Dear colleague,

You want to divide a fixed cycle time between oxygen adsorption and ion removal on graphite when neither half-step runs to completion. The answer follows from one balance on one layer of sites, built up below as seven problems, each with its solution.

**Premises and conventions.** The exposed surface has a constant number of equivalent sites. A fraction $\theta$ of them is modified.

- During modification, of duration $t_1$, each unmodified site becomes modified at the constant rate $k_1>0$.
- During removal, of duration $t_2$, each modified site is removed at the constant rate $k_2>0$. Each removal exposes one unmodified site below. Unmodified sites stay in place.
- Modified sites that escape removal persist into the next cycle. Purges leave $\theta$ unchanged.
- The rates are the same at every depth.

The etch per cycle $e$ is the number of sites removed in one cycle divided by the number of sites in a layer. I write $a=\exp(-k_1t_1)$ and $b=\exp(-k_2t_2)$, with both durations positive.

## Problem 1. One cycle

*A cycle starts with a modified fraction $\theta$. Find the fraction after modification, the fraction after removal, and the amount etched.*

**Solution.** Modification obeys $d\theta/dt=k_1(1-\theta)$, so the unmodified fraction shrinks by the factor $a$:

$$\theta_{\rm A}=1-a(1-\theta).$$

Removal obeys $d\theta/dt=-k_2\theta$, because every removed site is replaced by an unmodified one. Hence

$$\theta_{\rm R}=b\,\theta_{\rm A},\qquad \text{amount etched}=(1-b)\,\theta_{\rm A}.$$

The leftover $\theta_{\rm R}$ is the starting fraction of the next cycle.

## Problem 2. The steady cycle

*Start from an unmodified surface. Find the amount etched in cycle $m$ and its steady value.*

**Solution.** Let $\theta_m$ be the fraction after the modification step of cycle $m$. Problem 1 gives

$$\theta_{m+1}=(1-a)+ab\,\theta_m,\qquad \theta_1=1-a.$$

This is a geometric sum with ratio $ab<1$:

$$\theta_m=\frac{(1-a)\,[1-(ab)^m]}{1-ab}.$$

The amount etched in cycle $m$ is therefore

$$e_m=e\,[1-(ab)^m],\qquad e=\frac{(1-a)(1-b)}{1-ab}.$$

Put $A=1-a$ and $B=1-b$. Then $1-ab=A+B-AB$, and division by $AB$ gives

$$\boxed{\frac1e=\frac1{1-e^{-k_1t_1}}+\frac1{1-e^{-k_2t_2}}-1}$$

In the exponentials, $e$ is the base of natural logarithms; standing alone, it is the etch per cycle. When both durations grow without bound, $e\to1$, so $e$ is also the etch per cycle relative to its maximum of one layer.

The first cycle on an unmodified surface etches $AB$, which is smaller than the steady amount by the factor $1-ab$. The difference is the contribution of inherited modified sites. A steady reading must therefore be taken after enough cycles that $(ab)^m$ lies below your tolerance.

## Problem 3. A symmetric form

*Show that $e$ is the harmonic mean of $\tanh(k_1t_1/2)$ and $\tanh(k_2t_2/2)$.*

**Solution.** For $x>0$, multiply numerator and denominator by $e^{x/2}$:

$$\frac1{1-e^{-x}}=\frac{e^{x/2}}{2\sinh(x/2)}=\frac12+\frac12\coth\frac x2 .$$

The two halves cancel the $-1$ in the boxed formula, which leaves

$$\frac1e=\frac12\left[\coth\frac{k_1t_1}2+\coth\frac{k_2t_2}2\right].$$

With $p=\tanh(k_1t_1/2)$ and $q=\tanh(k_2t_2/2)$ this is $e=2pq/(p+q)$, the harmonic mean. Exchanging the pairs $(k_1,t_1)$ and $(k_2,t_2)$ leaves $e$ unchanged.

## Problem 4. The best division of a fixed time

*Keep $T=t_1+t_2$ fixed. Find the condition for the largest $e$ and show that it has one solution.*

**Solution.** Since $e>0$, the largest $e$ is the smallest $1/e$. Define the marginal value of time in half-step $i$ as the rate at which $1/e$ falls when $t_i$ is lengthened:

$$\lambda_i=-\frac{\partial(1/e)}{\partial t_i}
=\frac{k_i e^{-k_it_i}}{(1-e^{-k_it_i})^2}
=\frac{k_i}{4\sinh^2(k_it_i/2)} .$$

With $t_2=T-t_1$,

$$\frac{d(1/e)}{dt_1}=-\lambda_1(t_1)+\lambda_2(T-t_1).$$

Each $\lambda_i$ falls strictly with its own duration and diverges when that duration goes to zero. The right-hand side therefore rises strictly from $-\infty$ at $t_1\to0$ to $+\infty$ at $t_1\to T$. It crosses zero once, and the crossing is the minimum of $1/e$:

$$\boxed{\frac{k_1}{\sinh^2(k_1t_1/2)}=\frac{k_2}{\sinh^2(k_2t_2/2)}}$$

A short piece of time moved from one half-step to the other then changes $e$ by nothing to first order.

## Problem 5. Which half-step gets more time?

*Let $k_1>k_2$. Compare the two optimal durations and the two degrees of completion. Then find the limit of a short cycle.*

**Solution.** First compare marginal values at equal durations $t$. The quantity $\sinh^2(kt/2)/k$ has the logarithmic derivative

$$\frac{d}{dk}\ln\frac{\sinh^2(kt/2)}{k}=t\coth\frac{kt}2-\frac1k>\frac2k-\frac1k>0,$$

because $\coth z>1/z$ for $z>0$. The marginal value thus falls with $k$, and at equal durations it is larger in the slower half-step. Time must move there, so $t_2>t_1$ at the optimum.

Next take the positive square root of the optimum condition:

$$\frac{\sinh(k_1t_1/2)}{\sinh(k_2t_2/2)}=\sqrt{\frac{k_1}{k_2}}>1 .$$

Hence $k_1t_1>k_2t_2$. The slower half-step receives more time and still ends less complete, as measured by $1-\exp(-k_it_i)$.

The same relation reduces the search to one unknown:

$$t_2=\frac2{k_2}\,\mathrm{arsinh}\!\left[\sqrt{\frac{k_2}{k_1}}\,\sinh\frac{k_1t_1}2\right].$$

The sum $t_1+t_2$ rises strictly with $t_1$, so a bracketed root search finds the optimal pair for any $T>0$.

For $T\to0$ both hyperbolic sines reduce to their arguments. Then $\sqrt{k_1}\,t_1=\sqrt{k_2}\,t_2$, or

$$\frac{t_1}{T}\to\frac{\sqrt{k_2}}{\sqrt{k_1}+\sqrt{k_2}},\qquad
\frac eT\to\frac{k_1k_2}{(\sqrt{k_1}+\sqrt{k_2})^2}.$$

The second limit follows from $e\to k_1k_2t_1t_2/(k_1t_1+k_2t_2)$, the small-argument form of the harmonic mean.

## Problem 6. How long should the cycle be?

*The purges add a fixed time $t_{\rm p}>0$ to each cycle. Choose $T$ as well, so that the etch per unit time is largest.*

**Solution.** Let $E(T)$ be the optimal $e$ of Problem 4, and let $\lambda$ be the common value of $\lambda_1$ and $\lambda_2$. Along the optimum,

$$d(1/E)=-\lambda\,(dt_1+dt_2)=-\lambda\,dT,\qquad\text{so}\qquad E'(T)=\lambda E^2 .$$

The rate to maximise is $E/(T+t_{\rm p})$. Its derivative has the sign of

$$D(T)=(T+t_{\rm p})E'(T)-E(T).$$

To count the zeros of $D$, I first show that $E$ is strictly concave. The harmonic mean $H=2pq/(p+q)$ increases strictly in each argument, and its second differential is

$$d^2H=-\frac{4\,(q\,dp-p\,dq)^2}{(p+q)^3}\le0 ,$$

so $H$ is concave. The hyperbolic tangent is strictly concave for positive arguments. Take the optimal pairs of two different total times and form a weighted mean of the pairs. At least one duration differs between them, so $e$ at the mean pair exceeds the weighted mean of the two values. The optimum at the mean total time is at least as large, which proves strict concavity.

Now $D'=(T+t_{\rm p})E''\le0$, and $E''$ cannot vanish throughout an interval, so $D$ falls strictly. At $T\to0$ it tends to $t_{\rm p}k_1k_2/(\sqrt{k_1}+\sqrt{k_2})^2>0$. At $T\to\infty$ both durations grow in proportion to $T$, $\lambda$ decays exponentially, and $D\to-1$. There is one zero, and it is the maximum:

$$\boxed{(T+t_{\rm p})\,\lambda E=1,\qquad \lambda=\frac{k_1}{4\sinh^2(k_1t_1/2)}}$$

In words: lengthen the cycle as long as the slope $E'$ exceeds the mean rate $E/(T+t_{\rm p})$.

If $t_{\rm p}=0$, then $D$ starts at zero and is negative afterwards. The rate then falls with $T$, and its upper bound is the short-cycle limit of Problem 5. It is the purge time that makes a finite cycle the best one.

## Problem 7. Oxygen adsorption and ion removal of graphite

*Oxygen atoms arrive at a flux of 5 × 10¹⁶ cm$^{-2}$ s$^{-1}$ during modification. During removal, singly charged argon ions carry a current density of 0.5 mA cm$^{-2}$. The two half-steps share 5 s, and the purges take 10 s per cycle. Find the rates, the best division, and the best cycle length.*

**Solution.**

*The site model.* I assume that every exposed carbon atom of the basal plane is one site, that it binds one oxygen atom, and that an ion removes the carbon atom together with its oxygen. Two more parameters are assumed: an oxygen atom that meets an unmodified site reacts with probability $s=$ 0.1, and an ion removes on average $Y=$ 0.5 sites from a fully modified surface. On a partly modified surface it removes $Y\theta$. The durations and etch rates below are results of this model.

*Site density.* The in-plane cell of graphite has area $\sqrt3\,a_{\rm g}^2/2$ and holds two atoms of a layer. With $a_{\rm g}=$ 2.461 Å (compiled value, Wikipedia),

$$n=\frac{4}{\sqrt3\,a_{\rm g}^2},$$

which is 3.81 × 10¹⁵ cm$^{-2}$. AB stacking has two layers in the period $c_{\rm g}=$ 6.7076 Å (compiled value, Lebedeva 2016). One full layer per cycle is therefore a depth of $c_{\rm g}/2$, or 3.35 Å.

*Rates.* With oxygen flux $\Gamma$, ion current density $j$ and elementary charge $q_{\rm e}$, the balances per site are

$$\frac{d\theta}{dt}=\frac{s\Gamma}{n}(1-\theta),\qquad \frac{d\theta}{dt}=-\frac{Yj}{q_{\rm e}n}\,\theta .$$

They have the form of Problem 1, with

$$k_1=\frac{s\Gamma}{n},\qquad k_2=\frac{Yj}{q_{\rm e}n}.$$

The values are $k_1=$ 1.31 s$^{-1}$ and $k_2=$ 0.409 s$^{-1}$. Ion removal is the slower half-step, so Problem 5 assigns it more time.

*Best division.* The one-unknown relation of Problem 5, solved with $t_1+t_2=$ 5 s, gives $t_1=$ 1.66 s of oxygen and $t_2=$ 3.34 s of ions. The steady etch per cycle is $e=$ 0.680. An equal division gives 0.625, so the optimal division etches 8.9 % more in the same time.

The steady etch per cycle $e$ is plotted against the oxygen share $t_1/T$ for totals of 2.5, 5 and 10 s, with $k_1=$ 1.31 s$^{-1}$ and $k_2=$ 0.409 s$^{-1}$ held fixed. Each curve has a single maximum, which lies at an oxygen share below one half. Near the maximum the curve is flat, so a small error in the division costs little.

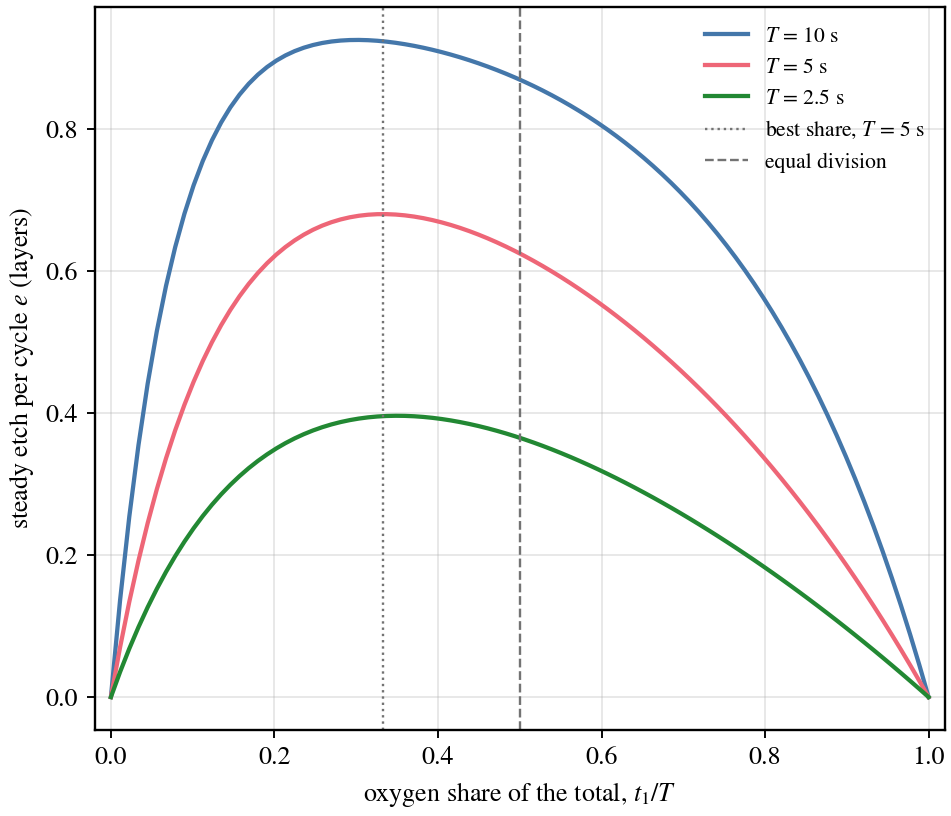

In the steady optimal cycle the modified fraction is 0.913 after the oxygen step and 0.233 after the ion step. The leftover sites are the ones that the next cycle inherits.

*Best cycle length.* At this total time the slope is $E'=$ 0.0871 s$^{-1}$, while the mean rate is $E/(T+t_{\rm p})=$ 0.0453 s$^{-1}$. The slope is larger, so a longer cycle etches faster. The condition of Problem 6 gives a total of 7.34 s for the two half-steps.

| Choice | Oxygen (s) | Ions (s) | $e$ | Depth per cycle (Å) | Etch rate (Å/s) |
|---|---|---|---|---|---|
| Equal division | 2.50 | 2.50 | 0.625 | 2.10 | 0.140 |
| Best division, same total | 1.66 | 3.34 | 0.680 | 2.28 | 0.152 |
| Best division and best total | 2.32 | 5.02 | 0.835 | 2.80 | 0.162 |

The depth is an average over the surface, and the etch rate includes the purges.

To use this with your own rates, obtain $k_1$ and $k_2$, solve the one-unknown relation for the division, and then compare $E'$ with $E/(T+t_{\rm p})$. If the slope is larger, lengthen the cycle; if it is smaller, shorten it; after each change, divide the time anew.